# Range gain and noise dip of a stepped-barrier pixel

A photodiode well holds at most $Q$ electrons. It starts empty at $t=0$ and collects photoelectrons at a constant mean rate $r$, called the flux here, until the exposure ends at $T$. A barrier controls how much charge the well can keep:

- for $0<t<t_1$ the well keeps at most $aQ$ electrons;
- for $t_1<t<T$ it keeps at most $Q$ electrons.

Surplus charge drains away, and no charge is lost below the barrier. The fraction $a$ and the switching time satisfy $0<a<t_1/T<1$.

Two results are to be derived. The step multiplies the largest measurable flux by

$$G=\frac{1-a}{1-t_1/T},$$

and at the knee of the response the shot-limited signal-to-noise power drops by the factor

$$D=\frac{T}{T-t_1}.$$

**Conventions.**

- The largest flux is the one whose mean final charge just reaches $Q$.
- The signal-to-noise power refers to the flux, $S=(r/\sigma_r)^2$, where $\sigma_r$ is the standard deviation of the flux inferred from the final charge.
- Arrivals are Poisson distributed, and shot noise is the sole noise source in the model.
- "Just above" and "just below" the knee mean a fixed relative distance $\varepsilon$ from it while $Q\to\infty$, followed by $\varepsilon\to0$.

## Route 1: charge balance and error propagation

### Step 1. Find the knee

**Predict:** which fluxes feel the low barrier?

By $t_1$ the mean collected charge would be $rt_1$. The low barrier acts if this exceeds $aQ$, so the knee lies at

$$r_k=\frac{aQ}{t_1}.$$

### Step 2. Write the final charge

**Predict:** above the knee, how much charge does the well hold at $t_1$, and how much is added afterwards?

It holds $aQ$ at $t_1$ and gains $r(T-t_1)$ afterwards. Until the well is full, the mean final charge is therefore

$$q(r)=\begin{cases} rT, & r\le r_k,\\ aQ+r(T-t_1), & r\ge r_k.\end{cases}$$

At $r_k$ both lines give $q_k=aQT/t_1$, so the response is continuous. Because $a<t_1/T$, this charge is below $Q$, and the knee comes before saturation.

### Step 3. Find the largest flux

**Predict:** which branch reaches $Q$?

The upper branch does. Setting $aQ+r_{\max}(T-t_1)=Q$ gives

$$r_{\max}=\frac{(1-a)Q}{T-t_1}.$$

Without the step the well fills at $r_0=Q/T$. The ratio is

$$\frac{r_{\max}}{r_0}=\frac{(1-a)T}{T-t_1}=\frac{1-a}{1-t_1/T}=G.$$

The condition $a<t_1/T$ makes $G>1$. Below the knee the response is $rT$ with or without the step, so a smallest detectable flux on that branch is unchanged. The dynamic range then grows by the same factor $G$.

### Step 4. Find the noise below the knee

The final count has mean $rT$ and, being Poisson distributed, variance $rT$. The response has slope $T$. Dividing the charge variance by the squared slope gives

$$\sigma_r^2=\frac{rT}{T^2}=\frac rT,\qquad S_-=\frac{r^2}{\sigma_r^2}=rT.$$

### Step 5. Find the noise above the knee

**Predict:** is the variance of the final charge equal to its mean, $aQ+r(T-t_1)$?

It is not. The barrier sets the first part, $aQ$, and erases the fluctuations of the early arrivals. The late arrivals contribute the variance $r(T-t_1)$. The slope is now $T-t_1$, so

$$\sigma_r^2=\frac{r(T-t_1)}{(T-t_1)^2}=\frac{r}{T-t_1},\qquad S_+=r(T-t_1).$$

At the knee the two values of $S$ share the same $r=r_k$, hence

$$\frac{S_-}{S_+}=\frac{T}{T-t_1}=D.$$

### Step 6. Check that the early fluctuations vanish

Let $K=aQ$ be a whole number, and let $N_1$ be the number of arrivals before $t_1$, with mean $m=rt_1$. The well holds $\min(N_1,K)$ at $t_1$.

Above the knee, $m=(1+\varepsilon)K$. The shortfall $\max(K-N_1,0)$ never exceeds $K$, and the Poisson lower-tail bound gives

$$\big\langle \max(K-N_1,0)^2\big\rangle\le K^2\exp\!\left[-\frac{(m-K)^2}{2m}\right]=K^2\exp\!\left[-\frac{\varepsilon^2K}{2(1+\varepsilon)}\right].$$

This tends to zero as $K\to\infty$ at fixed $\varepsilon$. The slope also needs a check. For a Poisson variable,

$$\frac{d}{dr}\langle\min(N_1,K)\rangle=t_1P(N_1<K),$$

which tends to zero above the knee by the same bound. Below the knee the probability in this formula tends to one, and the slope contributed by the early arrivals tends to $t_1$. The chance of any clipping there falls exponentially with $K$, while the moments of $N_1$ grow as powers of $K$. By the Cauchy–Schwarz inequality the effect of clipping on the variance vanishes too.

### A trap worth testing

**Predict:** what happens at the knee to the squared mean charge divided by the charge variance?

The mean charge is continuous, while the variance falls from $r_kT$ to $r_k(T-t_1)$. This output ratio therefore *rises* by $T/(T-t_1)$. The pedestal $aQ$ enlarges the output without responding to the flux. The dip appears once the noise is referred to the flux, which is what $S$ does.

## Route 2: memory time and information

This route asks how long the well remembers its arrivals, and then how much the surviving electrons tell about the flux.

### Step 1. Define the memory time

Raise the flux by a small amount $\delta r$. Let $\tau(r)\,\delta r$ be the resulting increase in the mean final charge.

**Predict:** what is $\tau$ on each side of the knee?

If the well never clips, every extra electron survives, and $\tau=T$. If the well stands at the low barrier just before $t_1$, an extra early electron either spills or makes a later one spill. The charge at $t_1$ stays the same, so $\tau=T-t_1$. The change occurs at the flux that fills $aQ$ in the time $t_1$, namely $r_k=aQ/t_1$.

### Step 2. Obtain the range as an area

The final charge is zero at zero flux, so it equals the area under $\tau(r)$. The largest flux is where this area reaches $Q$.

**Predict:** which two rectangles make up the area?

One has width $r_k$ and height $T$. The other has width $r_{\max}-r_k$ and height $T-t_1$:

$$Q=r_kT+(r_{\max}-r_k)(T-t_1)=r_kt_1+r_{\max}(T-t_1).$$

Since $r_kt_1=aQ$, this gives $r_{\max}=(1-a)Q/(T-t_1)$. Without the step there is one rectangle of height $T$, with $Q=r_0T$. The quotient is again

$$\frac{r_{\max}}{r_0}=\frac{1-a}{1-t_1/T}=G.$$

### Step 3. Obtain the noise from the likelihood

Subtract the known pedestal from the final count: zero below the knee, $aQ$ above it. The remaining number $n$ is Poisson distributed with mean $r\tau$:

$$p(n|r)=e^{-r\tau}\frac{(r\tau)^n}{n!},\qquad \frac{\partial\ln p}{\partial r}=\frac nr-\tau.$$

**Predict:** what is the mean square of this derivative?

It is the variance of $n$ divided by $r^2$. The Fisher information is therefore

$$\mathcal I=\left\langle\left(\frac nr-\tau\right)^2\right\rangle=\frac{r\tau}{r^2}=\frac{\tau}{r}.$$

The Cramér–Rao theorem gives $\sigma_r^2\ge1/\mathcal I=r/\tau$ for an unbiased estimate of $r$ on a fixed branch. The estimate $n/\tau$ is unbiased and has variance $r\tau/\tau^2=r/\tau$, so it reaches the bound. Thus

$$S=r^2\mathcal I=r\tau.$$

At the knee the flux is common to both sides, and the memory time falls from $T$ to $T-t_1$. The signal-to-noise power drops by $D=T/(T-t_1)$, in agreement with Route 1.

## Put in the numbers

Take one step with $a=$ 0.5 and $t_1/T=$ 0.95. The two factors depend on these ratios alone. To obtain fluxes as well, use a model pixel with an assumed capacity of 10000 electrons and an assumed exposure of 10 ms.

**Predict:** which is larger, the range gain or the noise dip?

The formulas give $G=(1-a)D$, so the dip factor exceeds the range gain for every $a>0$.

| Quantity | Value |
|---|---|
| Range gain $G$ | 10 |
| Drop factor $D$ of the signal-to-noise power | 20 |
| Flux at the knee, electrons per second | 5.26 × 10⁵ |
| Largest flux without the step, electrons per second | 1.00 × 10⁶ |
| Largest flux with the step, electrons per second | 1.00 × 10⁷ |
| $S$ just below the knee | 5260 |
| $S$ just above the knee | 263 |
| Large-well limit of $S$ as the flux approaches the largest flux from below | 5000 |

The values of $S$ are the large-well formulas evaluated for this capacity. With $20\log_{10}$ for flux ratios, the range gain is 20 dB. With $10\log_{10}$ for power ratios, the dip is 13.0 dB.

The tail bound of Route 1 can be evaluated for the same well. At a relative distance $\varepsilon=$ 0.1 above the knee, the mean square shortfall is at most 0.00337 electrons squared. The late arrivals have a variance of 289 electrons squared, which is larger.

**Predict:** does $S$ climb back to its value just below the knee before the well saturates?

In the large-well limit, $S=r(T-t_1)$ above the knee rises with flux and approaches $r_{\max}(T-t_1)=(1-a)Q$ as $r$ approaches $r_{\max}$ from below. Just below the knee $S$ is $r_kT=aQT/t_1$. Recovery requires

$$\frac{aT}{t_1}<1-a,\qquad\text{or}\qquad a<\frac{t_1/T}{1+t_1/T}.$$

For this step the limit on $a$ is 0.487, which is below the chosen $a$. In the large-well limit the signal-to-noise power therefore stays below its pre-knee value for all fluxes between $r_k$ and $r_{\max}$.

The plot below shows the large-well $S$ against $r/r_0$, with $a=$ 0.5, $t_1/T=$ 0.95 and $Q=$ 10000 electrons held fixed. At the knee, $r/r_0=$ 0.526, $S$ drops sharply. It then climbs again, but is still slightly below the marked pre-knee value when the flux reaches $r_{\max}$ at the right edge.

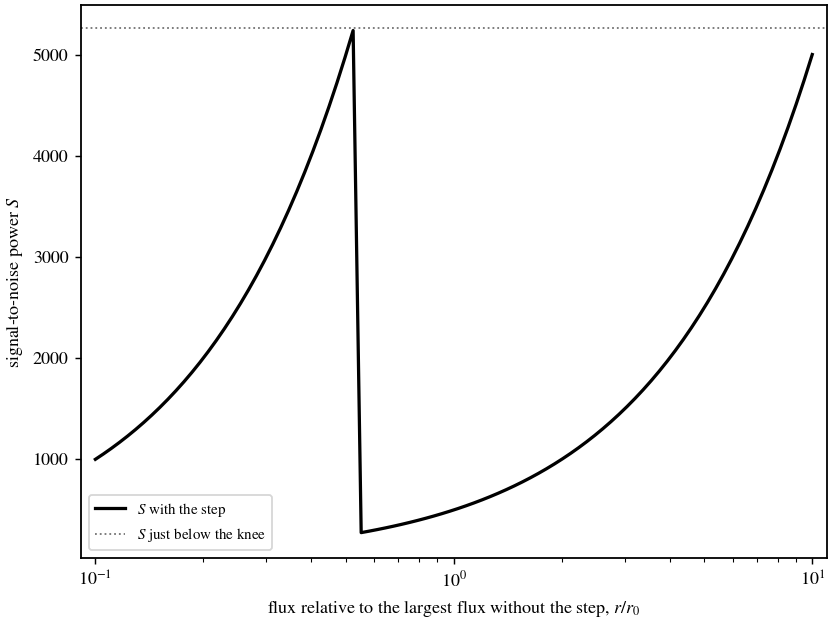

## What each route assumes

**Both routes** assume a constant flux, an initially empty well, a sharp and noiseless barrier, an instantaneous step at $t_1$, complete collection below the barrier, and $0<a<t_1/T<1$. For the noise they also assume independent Poisson arrivals, no other noise source, and a known pedestal $aQ$.

**Route 1** assumes that the mean charge is a straight line in $r$ on each side of the knee, so that charge variance converts to flux variance through the slope. It needs the mean and variance of the late arrivals. The large-well limit, with its tail bounds, justifies treating the early charge as fixed above the knee and unclipped below it.

**Route 2** assumes that the state of the well at $t_1$ is certain: clipped above the knee, unclipped below it. It needs the full Poisson likelihood of the surviving electrons, and its optimality statement holds for unbiased estimates on a known branch. Its range result needs neither the likelihood nor the noise, since it follows from the area under the memory time.